\section*{Volatilisation of boron oxide as HBO$_2$: response to moisture, temperature and pressure}

\subsection*{Model and question}

A furnace tube holds a film of liquid B$_2$O$_3$ left by a BBr$_3$ deposition step. The BBr$_3$ and oxygen have been purged. The tube, of gas volume $V$, is filled at temperature $T$ to pressure $P$ with nitrogen containing a mole fraction $y$ of water, and is then closed. The initial water pressure is $w=yP$, and the gas initially contains no HBO$_2$. The model has one reaction,
\begin{equation}
\mathrm{B_2O_3(l)+H_2O(g)\rightleftharpoons 2\,HBO_2(g)},\qquad K=\frac{p^2}{p_{\mathrm w}},
\label{eq:K}
\end{equation}
where $p$ and $p_{\mathrm w}$ are the equilibrium pressures of HBO$_2$ and water. The constant $K$ has the dimension of pressure and depends on temperature alone.

The gases are ideal, nitrogen is inert, and equilibrium is reached at constant $T$ and $V$. The oxide has unit activity at every pressure and is not used up; its volume is left out. The standard reaction enthalpy $\Delta H$, per mole of B$_2$O$_3$, is taken as positive and constant.

The question is in which direction, and by how much, $p$ moves when one condition is changed.

\subsection*{Statement}

\textbf{Equilibrium.} The HBO$_2$ pressure is
\begin{equation}
p=\frac{K}{4}\left[\sqrt{1+\frac{16w}{K}}-1\right].
\label{eq:p}
\end{equation}
It tends to $2w$ for scarce water ($16w\ll K$) and to $\sqrt{Kw}$ for abundant water ($16w\gg K$). One filling removes $n=pV/(2RT)$ moles of oxide, where $R$ is the gas constant.

\textbf{Small changes.} Let $f=p/(2w)$ be the fraction of the water that reacts. Then
\begin{equation}
d\ln p=s_w\,d\ln w+s_K\,d\ln K,\qquad
s_w=\frac{1}{2-f},\qquad s_K=\frac{1-f}{2-f}.
\label{eq:s}
\end{equation}
The two exponents add to one, with $1/2<s_w<1$ and $0<s_K<1/2$.

\textbf{Finite changes.} Let a prime mark the changed state, let $\lambda\neq1$ be a positive factor, and take the exponents at the starting state.
\begin{itemize}
\item If $w'=\lambda w$ at fixed $K$, the ratio $p'/p$ lies between $\lambda^{1/2}$ and $\lambda$, and is smaller than the estimate $\lambda^{s_w}$.
\item If $K'=\lambda K$ at fixed $w$, the ratio $p'/p$ lies between $1$ and $\lambda^{1/2}$, and is smaller than the estimate $\lambda^{s_K}$.
\end{itemize}

\subsection*{Proof}

At fixed $T$ and $V$, partial pressures are proportional to amounts. Two molecules of HBO$_2$ consume one of water and one formula unit of oxide. This gives the expression for $n$, and $p_{\mathrm w}=w-p/2$. Equation~(\ref{eq:K}) becomes
\begin{equation}
p^2=K\left(w-\frac{p}{2}\right),
\label{eq:quad}
\end{equation}
whose positive root is Eq.~(\ref{eq:p}). With $u=16w/K$, the bracket in that root behaves as $u/2$ for small $u$ and as $\sqrt{u}$ for large $u$, which yields the two limits.

Substituting $p=2fw$ in Eq.~(\ref{eq:quad}) gives
\begin{equation}
\frac{f^2}{1-f}=\frac{K}{4w},\qquad f=\frac{2}{1+\sqrt{1+16w/K}}.
\label{eq:f}
\end{equation}
Hence $0<f<1$, and $f$ rises with $K$ and falls with $w$. Since $w-p/2=w(1-f)$, the logarithmic differential of Eq.~(\ref{eq:quad}) is
\begin{equation}
2\,d\ln p=d\ln K+\frac{d\ln w-f\,d\ln p}{1-f}.
\end{equation}
Collecting the terms in $d\ln p$ gives Eq.~(\ref{eq:s}), and the range of $f$ fixes the ranges of the exponents.

Integrating those ranges over $\ln w$ or $\ln K$ gives the intervals for finite changes. Further, $s_w$ increases with $f$ and therefore falls as $w$ rises, while $s_K=1-s_w$ falls as $K$ rises. Thus $\ln p$ is strictly concave in $\ln w$ and in $\ln K$. It lies below its tangent, and the tangent is the power-law estimate.

\subsection*{Reference state}

Take $950\,^{\circ}$C, $P=100$~kPa, $V=0.05$~m$^3$ and a moisture content of $1$~ppm. Assume $K=0.2$~Pa at this temperature and $\Delta H=350$~kJ/mol. Both are model parameters, so the numbers below are results of the model.

Here $w=0.100$~Pa, which equals $K/2$. Therefore $f=1/2$, $s_w=2/3$ and $s_K=1/3$. The HBO$_2$ pressure is $p=0.100$~Pa, and one filling removes $0.246$~$\mu$mol of oxide. Each change below starts from this state.

\subsection*{The moisture is doubled}

\emph{Reasoning.} More reactant raises $p$, but a smaller fraction of it reacts, so $p$ grows by a factor between $\sqrt2$ and $2$. The estimate, an upper bound, is $2^{2/3}=1.59$.

\emph{Calculation.} Equation~(\ref{eq:p}) gives $p'/p=1.56$, and $f$ falls to $0.390$. The oxide loss grows by the same factor as $p$.

\subsection*{The gas is dried tenfold}

\emph{Reasoning.} The pressure $p$ falls, but less than tenfold, because a larger fraction of the remaining water reacts. The ratio must exceed $1/10$ and stay below the estimate $10^{-2/3}=0.215$.

\emph{Calculation.} The ratio is $p'/p=0.171$. The reacted fraction rises to $0.854$ and $s_w$ to $0.873$. This growth of the exponent along the way is what puts the result below the estimate.

\subsection*{The temperature is raised}

The tube is filled at $1000\,^{\circ}$C to the same $P$ and $y$, so $w$ is unchanged.

\emph{Reasoning.} The reaction is endothermic, so $K$ and $p$ rise. The van 't Hoff equation $d\ln K/dT=\Delta H/(RT^2)$ integrates at constant $\Delta H$ to
\begin{equation}
\lambda=\frac{K'}{K}=\exp\left[\frac{\Delta H}{R}\left(\frac1T-\frac1{T'}\right)\right]=3.86.
\end{equation}
If the water pressure stayed at its former equilibrium value, $p$ would grow by $\sqrt\lambda=1.97$. Water is consumed, however, and the bound tightens to $\lambda^{1/3}=1.57$.

\emph{Calculation.} Equation~(\ref{eq:p}) gives $p'/p=1.45$. The oxide loss, proportional to $p/T$, grows by a factor of $1.40$. By Eq.~(\ref{eq:quad}), the original $p$ is restored if the initial water pressure is lowered to $p/2+p^2/K'$, which corresponds to $0.629$~ppm.

\subsection*{The filling pressure is halved}

\emph{Reasoning.} At fixed $y$, halving $P$ halves $w$. The ratio $p'/p$ lies between $1/2$ and the estimate $2^{-2/3}=0.630$. The amount of HBO$_2$ per mole of gas admitted is $p/P=2fy$. It moves the other way, since $f$ rises as $w$ falls.

\emph{Calculation.} The ratio is $p'/p=0.618$, while $p/P$ grows by a factor of $1.24$. Each filling removes less oxide, and each mole of gas removes more.

By contrast, adding dry nitrogen to the closed tube at fixed $T$ and $V$ changes neither $w$ nor $K$. It raises the total pressure and leaves $p$ unchanged.

\subsection*{The pressure is held constant instead of the volume}

\emph{Reasoning.} The reaction makes two gas molecules from one. At constant $P$ the gas expands and dilutes the HBO$_2$, so $p$ should fall. The relative expansion is less than $y$, which sets the scale of the effect.

\emph{Calculation.} If $\xi$ moles of water react per mole of gas admitted,
\begin{equation}
p=\frac{2\xi P}{1+\xi},\qquad
p_{\mathrm w}=\frac{(y-\xi)P}{1+\xi}=w-\frac{(1+y)\,p}{2}.
\end{equation}
Equations~(\ref{eq:quad}) and (\ref{eq:p}) therefore hold with $K$ replaced by $K(1+y)$ and $w$ by $w/(1+y)$. To first order in $y$, Eq.~(\ref{eq:s}) gives
\begin{equation}
\frac{p'-p}{p}=(s_K-s_w)\,y=-\frac{f\,y}{2-f},
\end{equation}
which is $-y/3$ in the reference state. The full root gives a decrease of $0.333$ parts per million. The same result holds for each portion of a gas stream that reaches equilibrium with the oxide at pressure $P$.

\subsection*{Dependence on the starting moisture}

The table repeats the first four changes for three starting moisture contents, using Eqs.~(\ref{eq:p}), (\ref{eq:s}) and (\ref{eq:f}).

\begin{center}
\begin{tabular}{lccc}
\hline
Starting moisture (ppm) & $0.01$ & $1$ & $100$ \\
\hline
$p$ (Pa) & $0.00196$ & $0.100$ & $1.37$ \\
$f$ & $0.981$ & $0.500$ & $0.0683$ \\
$s_w$ & $0.981$ & $0.667$ & $0.518$ \\
\hline
$p'/p$, moisture doubled & $1.96$ & $1.56$ & $1.43$ \\
$p'/p$, dried tenfold & $0.102$ & $0.171$ & $0.293$ \\
$p'/p$, heated to $1000\,^{\circ}$C & $1.01$ & $1.45$ & $1.90$ \\
$p'/p$, filling pressure halved & $0.505$ & $0.618$ & $0.697$ \\
\hline
\end{tabular}
\end{center}

In the driest gas nearly all the water has already reacted. The pressure $p$ is then nearly proportional to the moisture, and since $p'<2w$, no increase of $K$ can raise it by a factor above $1/f=1.02$. In the wettest gas most of the water remains, and the ratios approach the square roots of the applied factors. Because $s_w+s_K=1$, drying the gas makes $p$ less sensitive to temperature and more sensitive to a given relative change in moisture.

Where does $p$ pass from one limit to the other, and where does heating matter? The plot shows $p$ against the starting moisture at $P=100$~kPa for $950\,^{\circ}$C ($K=0.2$~Pa) and $1000\,^{\circ}$C ($K'=0.773$~Pa), with the limit $2w$ and, for the lower temperature, the limit $\sqrt{Kw}$. The two curves merge on $2w$ in dry gas, bend toward a slope of $1/2$ in the region around the reference state, and differ at $100$~ppm by a factor of $1.90$, close to $\sqrt{K'/K}=1.97$.

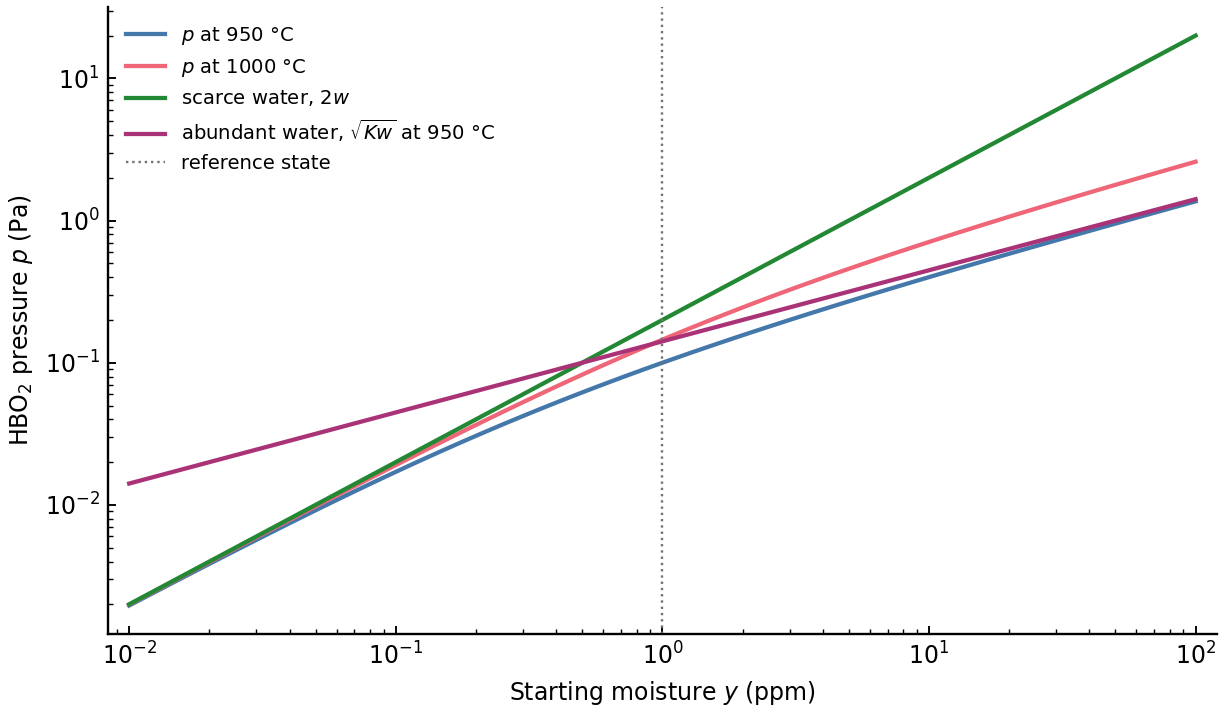

